# Net radiative shift of the hydrogen hyperfine splitting

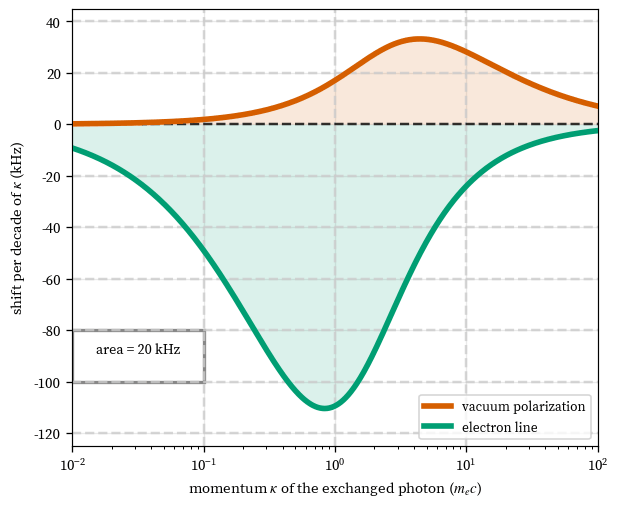

**Figure 1.** One-loop contributions of order $\alpha^2E_F$ to the 1S hyperfine splitting of hydrogen, resolved by the momentum $\kappa$ of the exchanged photon. Here $\alpha$ is the fine-structure constant and $E_F$ the leading-order (Fermi) splitting, $E_F/h=1.42$ GHz. Orange: vacuum polarization. Green: radiative corrections on the electron line, after removal of the constant anomalous moment, which separately adds 1648 kHz. Areas are shifts in kHz; the grey rectangle sets the scale. Calculated for a point proton, with recoil included only through the reduced mass in $E_F$.

## The shift as an area

The net shift is not drawn, but it follows from five readings per curve. Each decade has unit width, so the trapezoidal rule adds the heights at the three inner decade lines and half the heights at the two edges. For the electron line this gives

$$-(49+110+24)-\tfrac12(9+2)\approx-190\ \text{kHz}.$$

The same sum over the orange curve gives the part that vacuum polarization restores. The difference is the net lowering of the splitting, and it can be checked against the full integral over all momenta, $-96$ ppm of $E_F$.

The estimate extends to excited S states. A 1S electron has a typical momentum of $\alpha m_ec\approx0.007\,m_ec$, just beyond the left edge of the figure, whereas most of the green area lies more than a decade higher. The corrections therefore act at distances far smaller than the atom, where the state enters only through its electron density at the nucleus. That density falls as $1/n^3$ with the principal quantum number $n$, so the 2S shift at this order is one eighth of the area just found.

## Which correction wins at high momentum

The balance between the two corrections changes with momentum. To the right of the orange maximum, but before $10\,m_ec$, there is a point where the curves lie equally far from zero. Below it the electron line dominates and the net contribution is negative; from there to the right edge it is positive.

The slopes over the last decade show why. Each height is proportional to a loop correction factor divided by $\kappa$. The green curve drops about tenfold between $10$ and $100\,m_ec$, so its factor has almost stopped changing. The orange curve drops much less, so its factor is still growing. This is the logarithmic rise of the effective charge at short distance, seen here in an atomic energy interval. The area it adds in this decade is small, however, and the sign of the total is settled around $\kappa\approx m_ec$.